\section*{Second-law bound on the yield of radical-driven uphill deposition}

\subsection*{Premises and conventions}

I consider a surface on which solid titanium is formed from its dioxide in wet hydrogen that carries H atoms, and I ask how much oxide can be reduced for each atom consumed. My system is a layer of unit area that contains the reacting surface with all its adsorbed intermediates. I make six premises.

\begin{enumerate}
\item[P1.] The layer exchanges matter with five reservoirs: the gases H, H$_2$ and H$_2$O and the solids TiO$_2$ and Ti. No other species enters or leaves, and all five reservoirs stay in contact with the layer.
\item[P2.] The process is steady: the volume, composition, energy and entropy of the layer do not change with time.
\item[P3.] The reservoirs and the heat bath share one temperature $T$. Each reservoir is in internal equilibrium, so each gas has a Maxwell distribution of velocities and a Boltzmann distribution of internal states. The three partial pressures at the surface are imposed independently of one another, so the gas is in a constrained equilibrium and need not be in chemical equilibrium.
\item[P4.] The layer receives no work apart from the flow work of the matter that crosses its boundary. No light, charged particles or electric current drive it.
\item[P5.] The gases are ideal. The solids are pure, and their chemical potentials do not depend on the gas pressures.
\item[P6.] The second law holds: the rate $\sigma$ of entropy production per unit area is not negative. I include in $\sigma$ the entropy produced when departing molecules equilibrate with their reservoirs.
\end{enumerate}

I write $\phi_i$ for the net molar flux of species $i$ from its reservoir into the layer, so that a product has $\phi_i<0$. The molar enthalpy, molar entropy and chemical potential in the reservoir are $h_i$, $s_i$ and $\mu_i=h_i-Ts_i$. The subscripts w and ox denote water and the oxide, and $R$ is the gas constant. The affinity of a reaction with stoichiometric coefficients $\nu_i$, counted positive for products, is $-\sum_i\nu_i\mu_i$. A reaction is downhill if its affinity is positive and uphill if it is negative.

\subsection*{Step 1: two rates fix all the fluxes}

By P2 no element accumulates in the layer. The balances of hydrogen, oxygen and titanium therefore read
\begin{equation}
\phi_{\rm H}+2\phi_{\rm H_2}+2\phi_{\rm w}=0,\qquad
\phi_{\rm w}+2\phi_{\rm ox}=0,\qquad
\phi_{\rm ox}+\phi_{\rm Ti}=0 .
\label{eq:elements}
\end{equation}
These three equations are independent, because the first alone contains $\phi_{\rm H}$, the third alone contains $\phi_{\rm Ti}$, and the second is not empty. Two of the five fluxes remain free, and I choose them through the definitions
\begin{equation}
J_{\rm down}=\tfrac12\phi_{\rm H},\qquad J_{\rm up}=-\phi_{\rm w}.
\label{eq:rates}
\end{equation}
The oxygen balance then gives $\phi_{\rm ox}$, the titanium balance gives $\phi_{\rm Ti}$, and the hydrogen balance gives $\phi_{\rm H_2}$:
\begin{equation}
\phi_{\rm ox}=\tfrac12J_{\rm up},\qquad
\phi_{\rm Ti}=-\tfrac12J_{\rm up},\qquad
\phi_{\rm H_2}=J_{\rm up}-J_{\rm down}.
\label{eq:fluxes}
\end{equation}
These are the fluxes that result when the two reactions
\begin{align}
2\,\mathrm{H}&\longrightarrow \mathrm{H_2}, \label{eq:down}\\
\tfrac12\,\mathrm{TiO_2}+\mathrm{H_2}&\longrightarrow \tfrac12\,\mathrm{Ti}+\mathrm{H_2O} \label{eq:up}
\end{align}
run at the rates $J_{\rm down}$ and $J_{\rm up}$. I have assumed no mechanism: whatever the elementary steps are, their net effect is a combination of \eqref{eq:down} and \eqref{eq:up}. I call the affinities of the two reactions $A$ and $-B$, so that
\begin{equation}
A=2\mu_{\rm H}-\mu_{\rm H_2},\qquad
B=\mu_{\rm w}+\tfrac12\mu_{\rm Ti}-\mu_{\rm H_2}-\tfrac12\mu_{\rm ox}.
\label{eq:AB}
\end{equation}
Here $A$ is counted per mole of H$_2$ formed in \eqref{eq:down}, that is, per two moles of atoms consumed, and $B$ is counted per mole of oxygen atoms removed from the oxide.

By \eqref{eq:fluxes} the net release of H$_2$ is $J_{\rm down}-J_{\rm up}$, which differs from $J_{\rm down}$ whenever the oxide reacts. For instance, two H atoms that take an oxygen atom from the solid and leave as water count as one event of \eqref{eq:down} plus one event of \eqref{eq:up}, although no H$_2$ molecule appears.

\subsection*{Step 2: the entropy production}

Let $q$ be the heat that flows from the bath into the layer per unit area and time. Each mole of species $i$ brings in the enthalpy $h_i$, which includes its flow work. By P4 there is no other supply of energy, and by P2 the energy of the layer is constant. The first law is therefore
\begin{equation}
0=q+\sum_i\phi_ih_i .
\label{eq:first}
\end{equation}
The heat crosses the boundary at the temperature $T$ (P3) and carries the entropy $q/T$, while each mole of species $i$ carries $s_i$. Since the entropy of the layer is constant too,
\begin{equation}
0=\frac{q}{T}+\sum_i\phi_is_i+\sigma .
\label{eq:second}
\end{equation}
I multiply \eqref{eq:second} by $T$ and eliminate $q$ with \eqref{eq:first}:
\begin{equation}
T\sigma=\sum_i\phi_i\,(h_i-Ts_i)=\sum_i\phi_i\mu_i .
\label{eq:diss}
\end{equation}
The adsorbed intermediates do not appear, because none of them crosses the boundary. Inserting \eqref{eq:rates} and \eqref{eq:fluxes} gives
\begin{equation}
T\sigma=2J_{\rm down}\mu_{\rm H}+(J_{\rm up}-J_{\rm down})\mu_{\rm H_2}
-J_{\rm up}\mu_{\rm w}+\tfrac12J_{\rm up}(\mu_{\rm ox}-\mu_{\rm Ti}).
\end{equation}
By \eqref{eq:AB} the coefficient of $J_{\rm down}$ is $A$ and that of $J_{\rm up}$ is $-B$. With P6 I obtain
\begin{equation}
T\sigma=AJ_{\rm down}-BJ_{\rm up}\ge0 .
\label{eq:ineq}
\end{equation}
The second law thus constrains the sum of the two terms and leaves room for one of them to be negative.

\subsection*{Step 3: the bound}

I take $A>0$ and $B>0$ and suppose that the uphill reaction runs forward, $J_{\rm up}>0$. Then \eqref{eq:ineq} gives $AJ_{\rm down}\ge BJ_{\rm up}>0$. Hence $J_{\rm down}>0$: the uphill reaction requires a net consumption of atoms. Division by the positive number $BJ_{\rm down}$ keeps the direction of the inequality, and the yield $Y$ obeys
\begin{equation}
\boxed{\;Y\equiv\frac{J_{\rm up}}{J_{\rm down}}\le\frac{A}{B}\;}
\label{eq:bound}
\end{equation}
Since $\phi_{\rm H}=2J_{\rm down}$, at least $2B/A$ hydrogen atoms are consumed for each oxygen atom removed.

The fraction of the free energy of recombination that is stored in the products of the uphill reaction is
\begin{equation}
\eta=\frac{BJ_{\rm up}}{AJ_{\rm down}}=\frac{Y}{A/B}=1-\frac{T\sigma}{AJ_{\rm down}},
\label{eq:eta}
\end{equation}
where the last form follows from \eqref{eq:ineq}. Equality in \eqref{eq:bound} is therefore equivalent to $\sigma=0$, and a process that produces entropy has $Y<A/B$. If I multiply the reaction equation \eqref{eq:up} by a positive number $\lambda$, then $B$ becomes $\lambda B$ and $J_{\rm up}$ becomes $J_{\rm up}/\lambda$. Both sides of \eqref{eq:bound} are divided by $\lambda$, so the content of the bound and the value of $\eta$ do not depend on this choice.

The derivation of \eqref{eq:diss} made no use of the identity of the species. For any set of reservoirs whose steady fluxes are spanned by two reactions,
\begin{equation}
\phi_i=-\nu_i^{\rm down}J_{\rm down}-\nu_i^{\rm up}J_{\rm up},
\end{equation}
and the definition of the affinity turns \eqref{eq:diss} into \eqref{eq:ineq} again. Under P2, P3, P4 and P6 the bound therefore holds as well for the uphill deposition of a film from a gaseous precursor, driven by any one downhill reaction. If P4 is dropped and the layer receives work at a rate $P$ per unit area, $P$ is added to the right side of \eqref{eq:first}, and the inequality becomes $BJ_{\rm up}\le AJ_{\rm down}+P$.

\subsection*{Step 4: the affinities in terms of pressures}

By P5 each gas has $\mu_i=\mu_i^\circ(T)+RT\ln(p_i/p^\circ)$, with the standard pressure $p^\circ$, and each solid has $\mu_i=\mu_i^\circ(T)$. I define the standard Gibbs energies of dissociation and of reduction,
\begin{equation}
\Delta G_d^\circ=2\mu_{\rm H}^\circ-\mu_{\rm H_2}^\circ,\qquad
\Delta G_r^\circ=\mu_{\rm w}^\circ+\tfrac12\mu_{\rm Ti}^\circ-\mu_{\rm H_2}^\circ-\tfrac12\mu_{\rm ox}^\circ ,
\end{equation}
and the equilibrium constants
\begin{equation}
K_d=p^\circ e^{-\Delta G_d^\circ/RT},\qquad K_r=e^{-\Delta G_r^\circ/RT}.
\label{eq:K}
\end{equation}
In this convention $K_d$ is a pressure and $K_r$ is a pure number. Substitution in \eqref{eq:AB} gives
\begin{align}
A&=\Delta G_d^\circ+RT\ln\frac{p_{\rm H}^2}{p^\circ p_{\rm H_2}}
=RT\ln\frac{p_{\rm H}^2}{K_d\,p_{\rm H_2}}, \label{eq:A}\\
B&=\Delta G_r^\circ+RT\ln\frac{p_{\rm w}}{p_{\rm H_2}}
=RT\ln\frac{p_{\rm w}}{K_r\,p_{\rm H_2}}. \label{eq:B}
\end{align}
The affinity $A$ vanishes at the equilibrium atom pressure $p_{\rm H}^{\rm eq}=(K_dp_{\rm H_2})^{1/2}$, and in terms of that pressure $A=2RT\ln(p_{\rm H}/p_{\rm H}^{\rm eq})$. The reduction is uphill when $p_{\rm w}/p_{\rm H_2}>K_r$.

I can now read the bound as a condition on the gas. A prescribed yield $Y>0$ requires $A\ge YB$, and exponentiating this gives
\begin{equation}
p_{\rm H}\ge p_{\rm H}^{\rm eq}\,e^{YB/2RT}
=(K_d\,p_{\rm H_2})^{1/2}\left(\frac{p_{\rm w}}{K_r\,p_{\rm H_2}}\right)^{Y/2}.
\label{eq:pmin}
\end{equation}
For $Y=1$ the pressure of H$_2$ cancels, and the threshold, at which $A=B$, is
\begin{equation}
p_{\rm H}^{*}=\left(\frac{K_d\,p_{\rm w}}{K_r}\right)^{1/2}.
\label{eq:pstar}
\end{equation}
For $p_{\rm H}^{\rm eq}<p_{\rm H}<p_{\rm H}^{*}$ the bound lies between zero and one. In that interval the second law permits reduction, but $J_{\rm down}>J_{\rm up}$, so part of the consumed atoms must leave as H$_2$.

\subsection*{Step 5: coupling is necessary, and the bound cannot be lowered}

I call the uphill reaction uncoupled if its steady rate does not depend on $p_{\rm H}$ at fixed $T$, $p_{\rm H_2}$ and $p_{\rm w}$. To find that rate I may then choose any atom pressure, and I choose $p_{\rm H}^{\rm eq}$. There $A=0$, while $B$ is unchanged according to \eqref{eq:B}. Inequality \eqref{eq:ineq} reduces to $-BJ_{\rm up}\ge0$, so $J_{\rm up}\le0$, and by the supposed independence this holds at every $p_{\rm H}$. Recombination that merely proceeds alongside the reduction therefore cannot drive it, whatever its rate. The atoms must enter the kinetics of the uphill reaction.

For the opposite case I take a model in which $n$ events of \eqref{eq:down} and $m$ events of \eqref{eq:up} form one indivisible reversible step, with positive integers $m$ and $n$. The affinity of this step is $nA-mB$. I give it the net rate
\begin{equation}
r=r_-\left[e^{(nA-mB)/RT}-1\right],
\end{equation}
where $r_->0$ is the backward rate. Then $J_{\rm down}=nr$, $J_{\rm up}=mr$ and $T\sigma=r\,(nA-mB)$. The two factors in $T\sigma$ have the same sign, so the model satisfies P6. It runs forward when $m/n<A/B$, with the yield $Y=m/n$. Fractions $m/n$ come arbitrarily close to $A/B$ from below, and so no smaller upper bound on $Y$ follows from P1--P6.

\subsection*{Step 6: a ceiling on the rate}

A bound on $J_{\rm down}$ turns \eqref{eq:bound} into a bound on the rate of reduction. By P3 the arriving atoms, of molar mass $M_{\rm H}$ and molar concentration $p_{\rm H}/RT$, have a Maxwell distribution of the velocity component $v_z$ towards the surface. Their flux is
\begin{equation}
\Gamma=\frac{p_{\rm H}}{RT}\int_0^\infty v_z\left(\frac{M_{\rm H}}{2\pi RT}\right)^{1/2}
e^{-M_{\rm H}v_z^2/2RT}\,dv_z=\frac{p_{\rm H}}{(2\pi M_{\rm H}RT)^{1/2}} .
\label{eq:Gamma}
\end{equation}
The net flux $\phi_{\rm H}$ is $\Gamma$ minus the flux of departing atoms, which is not negative. Hence $J_{\rm down}\le\Gamma/2$. By \eqref{eq:fluxes} an oxide of molar volume $V_{\rm ox}$ loses thickness at the rate $U=V_{\rm ox}J_{\rm up}/2$. Combining the two bounds, I find
\begin{equation}
J_{\rm up}\le\frac{A}{B}\,\frac{\Gamma}{2},\qquad
U\le U_{\max}=\frac{A}{B}\,\frac{V_{\rm ox}\Gamma}{4}.
\label{eq:ceiling}
\end{equation}

\subsection*{Step 7: a mechanism with a shared intermediate}

To obtain an actual yield I add a kinetic model to the premises. The surface has equivalent, non-interacting oxygen sites. A fraction $\theta$ of them carries hydrogen (OH$_s$), and the rest is bare (O$_s$). I assume three reversible steps:
\begin{align}
&1:& \mathrm{H}+\mathrm{O}_s&\rightleftharpoons\mathrm{OH}_s, \nonumber\\
&2:& \mathrm{H}+\mathrm{OH}_s&\rightleftharpoons\mathrm{H_2}+\mathrm{O}_s, \\
&3:& \mathrm{H}+\mathrm{OH}_s+\tfrac12\mathrm{TiO_2}&\rightleftharpoons\mathrm{H_2O}+\mathrm{O}_s+\tfrac12\mathrm{Ti}. \nonumber
\end{align}
The third treats the release of water and the renewal of the site from the oxide as a single event. I assume mass-action rates, with the gas pressures absorbed in positive coefficients $k_i^\pm$:
\begin{equation}
j_1=k_1^+(1-\theta)-k_1^-\theta,\quad
j_2=k_2^+\theta-k_2^-(1-\theta),\quad
j_3=k_3^+\theta-k_3^-(1-\theta).
\label{eq:steps}
\end{equation}

The bare and covered sites have the chemical potentials $g_0+RT\ln(1-\theta)$ and $g_1+RT\ln\theta$, with constants $g_0$ and $g_1$. Detailed balance requires each $j_i$ to vanish at the coverage at which the affinity of its step vanishes. With $g=g_1-g_0$ this fixes the ratios
\begin{align}
RT\ln(k_1^+/k_1^-)&=\mu_{\rm H}-g, \nonumber\\
RT\ln(k_2^+/k_2^-)&=\mu_{\rm H}+g-\mu_{\rm H_2},\\
RT\ln(k_3^+/k_3^-)&=\mu_{\rm H}+g+\tfrac12\mu_{\rm ox}-\tfrac12\mu_{\rm Ti}-\mu_{\rm w}. \nonumber
\end{align}
Adding the first line to the second, and then to the third, removes $g$. With $\alpha=A/RT$ and $\beta=B/RT$,
\begin{equation}
\frac{k_1^+k_2^+}{k_1^-k_2^-}=e^{\alpha},\qquad
\frac{k_1^+k_3^+}{k_1^-k_3^-}=e^{\alpha-\beta},\qquad
\frac{k_2^+k_3^-}{k_2^-k_3^+}=e^{\beta},
\label{eq:cycles}
\end{equation}
where the last relation is the quotient of the first two.

A steady coverage requires $j_1=j_2+j_3$. This equation is linear in $\theta$, and its solution is
\begin{equation}
\theta=\frac{k_1^++k_2^-+k_3^-}{D},\qquad
1-\theta=\frac{k_1^-+k_2^++k_3^+}{D},
\label{eq:theta}
\end{equation}
with $D$ the sum of all six coefficients. Each step consumes one atom, so $\phi_{\rm H}=j_1+j_2+j_3=2j_1$. Water is formed in step 3. The definitions \eqref{eq:rates} thus give $J_{\rm down}=j_1$ and $J_{\rm up}=j_3$. When I insert \eqref{eq:theta} in \eqref{eq:steps}, the products $k_i^+k_i^-$ cancel and leave
\begin{equation}
J_{\rm down}=u+v,\qquad J_{\rm up}=v-w,
\label{eq:Juvw}
\end{equation}
where, with the help of \eqref{eq:cycles},
\begin{align}
u&=\frac{k_1^+k_2^+-k_1^-k_2^-}{D}=\frac{k_1^+k_2^+}{D}\left(1-e^{-\alpha}\right), \nonumber\\
v&=\frac{k_1^+k_3^+-k_1^-k_3^-}{D}=\frac{k_1^+k_3^+}{D}\left(1-e^{\beta-\alpha}\right), \label{eq:uvw}\\
w&=\frac{k_2^+k_3^--k_2^-k_3^+}{D}=\frac{k_2^+k_3^-}{D}\left(1-e^{-\beta}\right). \nonumber
\end{align}
These are the net rates of three cycles. The cycle $u$ (steps 1 and 2) recombines atoms without reducing anything, $v$ (steps 1 and 3) reduces the oxide with atoms, and $w$ (step 3 backward, then step 2) reoxidises the metal with water. Equation \eqref{eq:ineq} becomes
\begin{equation}
T\sigma=A\,u+(A-B)\,v+B\,w .
\label{eq:three}
\end{equation}
By \eqref{eq:uvw} each rate has the sign of the affinity that multiplies it. No term is negative, so the mechanism obeys \eqref{eq:ineq} for every set of coefficients that satisfies \eqref{eq:cycles}. By Step 3 it then obeys \eqref{eq:bound} whenever $A>0$, $B>0$ and $J_{\rm up}>0$.

The mechanism is more restrictive than the bound. For positive $A$ and $B$, both $u$ and $w$ are positive. Reduction then needs $v>w>0$, hence $A>B$, and its yield $(v-w)/(u+v)$ is below one. To find where it stops I eliminate $k_2^-$ and $k_3^-$ from $v-w$ by \eqref{eq:cycles} and put $\rho=k_2^+/k_1^-$:
\begin{equation}
J_{\rm up}=\frac{k_1^+k_3^+}{D}\,e^{-\alpha}\left[e^{\alpha}+\rho-(1+\rho)\,e^{\beta}\right].
\end{equation}
The bracket is positive when $B$ is less than the stall value
\begin{equation}
B_s=RT\ln\frac{e^{\alpha}+\rho}{1+\rho}.
\label{eq:stall}
\end{equation}
The argument of the logarithm is a weighted mean of $e^\alpha$ and $1$, so $0<B_s<A$. If step 2 is switched off, $u$, $w$ and $\rho$ vanish, $B_s=A$ and $Y=1$, as for the indivisible step with $m=n=1$.

\subsection*{Numerical illustration: TiO$_2$ in wet hydrogen at $900$ K}

I take $T=900$~K, $p_{\rm H_2}=1000$~Pa, $p_{\rm w}=10$~Pa and $p_{\rm H}=1$~Pa, with $p^\circ=100$~kPa and a mass of $1.008$~amu for the H atom. For the thermochemistry I assume the round model values $\Delta G_d^\circ=340$~kJ/mol and $\Delta G_r^\circ=190$~kJ/mol. The results below rest on assumed parameters and belong to this two-solid model, not to real titanium dioxide.

For the volume of the oxide I use the compiled lattice constants of rutile at $295$~K, $a=4.59308$~\AA\ and $c=2.95889$~\AA\ (Burdett 1987). I assume that they apply unchanged at the process temperature and that the tetragonal cell holds $Z=2$ formula units. With the Avogadro constant $N_A$ this gives $V_{\rm ox}=N_Aa^2c/Z=18.8$~cm$^3$/mol.

At this temperature $RT=7.48$~kJ/mol, and \eqref{eq:K} gives $K_d=1.85 \times 10^{-15}$~Pa and $K_r=9.40 \times 10^{-12}$. The imposed ratio $p_{\rm w}/p_{\rm H_2}=0.010$ exceeds $K_r$, so reduction by H$_2$ is uphill. The imposed atom pressure exceeds $p_{\rm H}^{\rm eq}=1.36 \times 10^{-6}$~Pa, so recombination is downhill. Equations \eqref{eq:A}, \eqref{eq:B} and \eqref{eq:bound} give
\begin{equation}
A=202.2\ \mathrm{kJ/mol},\qquad
B=155.5\ \mathrm{kJ/mol},\qquad
Y\le 1.30.
\end{equation}
At least $1.54$ hydrogen atoms are consumed per oxygen atom removed. The bound exceeds one because $p_{\rm H}$ lies above the threshold $p_{\rm H}^{*}=0.0444$~Pa of \eqref{eq:pstar}. The atom flux \eqref{eq:Gamma} is $\Gamma=0.145$~mol\,m$^{-2}$\,s$^{-1}$, and by \eqref{eq:ceiling} no mechanism within the premises consumes the oxide faster than $U_{\max}=887$~nm/s.

For the site mechanism I write $k_i^+=\gamma_i\Gamma$, with the assumed reaction probabilities $\gamma_1=0.1$, $\gamma_2=0.01$ and $\gamma_3=0.001$. I set $k_1^-=k_1^+p_{1/2}/p_{\rm H}$, where the assumed $p_{1/2}=0.01$~Pa is the atom pressure at which step 1 alone would cover half the sites. The coefficients $k_2^-$ and $k_3^-$ then follow from \eqref{eq:cycles}. These choices give $\rho=10$ and, from \eqref{eq:stall}, $B_s=184.2$~kJ/mol. This exceeds $B$, so the mechanism reduces the oxide. Equations \eqref{eq:theta}, \eqref{eq:Juvw} and \eqref{eq:uvw} give $\theta=0.893$ and
\begin{equation}
J_{\rm down}=0.00142\ \mathrm{mol\,m^{-2}\,s^{-1}},\qquad
J_{\rm up}=1.27 \times 10^{-4}\ \mathrm{mol\,m^{-2}\,s^{-1}}.
\end{equation}
The oxide is consumed at $U=1.19$~nm/s. Free energy is dissipated at the rate $T\sigma=268$~W/m$^2$, and the idle recombination term $Au$ of \eqref{eq:three} accounts for $97.6$\,\% of it. The model's yield is $Y=0.0890$, against the second-law limit of $1.30$, so by \eqref{eq:eta} it stores $6.84$\,\% of the free energy of recombination in the products of the reduction.

How close does the site mechanism come to the second-law limit at other atom pressures? I plot its yield and the bound $A/B$ against $p_{\rm H}$ at $T=900$~K, $p_{\rm H_2}=1000$~Pa and $p_{\rm w}=10$~Pa, with the $\gamma_i$ and $p_{1/2}$ fixed, and draw zero where no oxide is reduced. The bound rises linearly in $\ln p_{\rm H}$ from zero at $p_{\rm H}^{\rm eq}$ and passes one at $p_{\rm H}^{*}$, whereas the mechanism starts to reduce the oxide only slightly above $p_{\rm H}^{*}$ and levels off far below the bound, at $Y\approx0.091$.

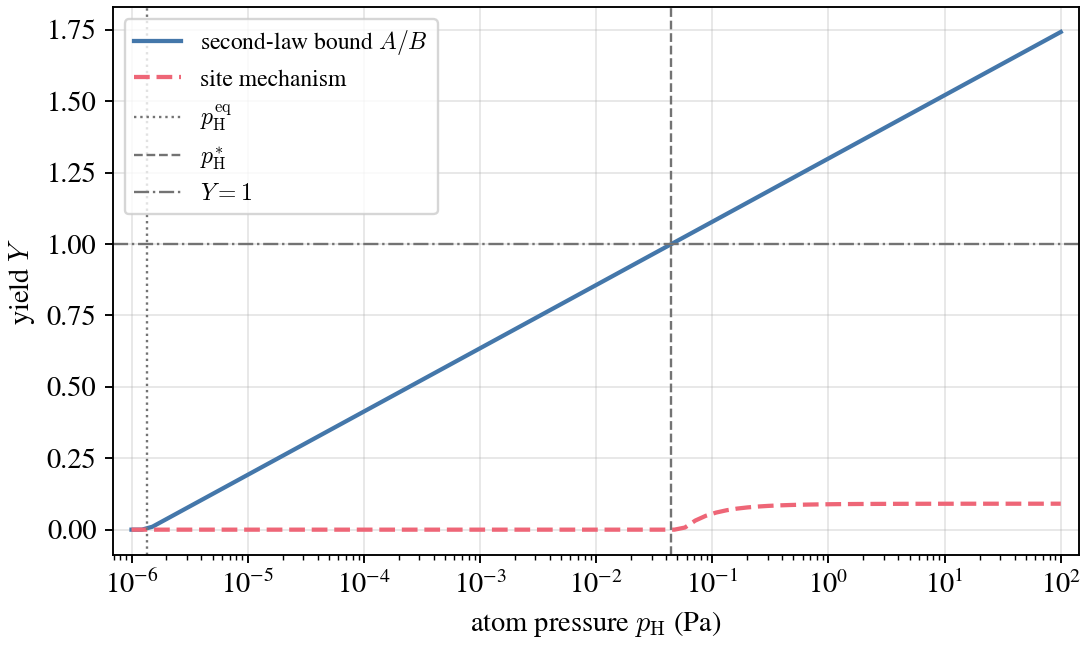

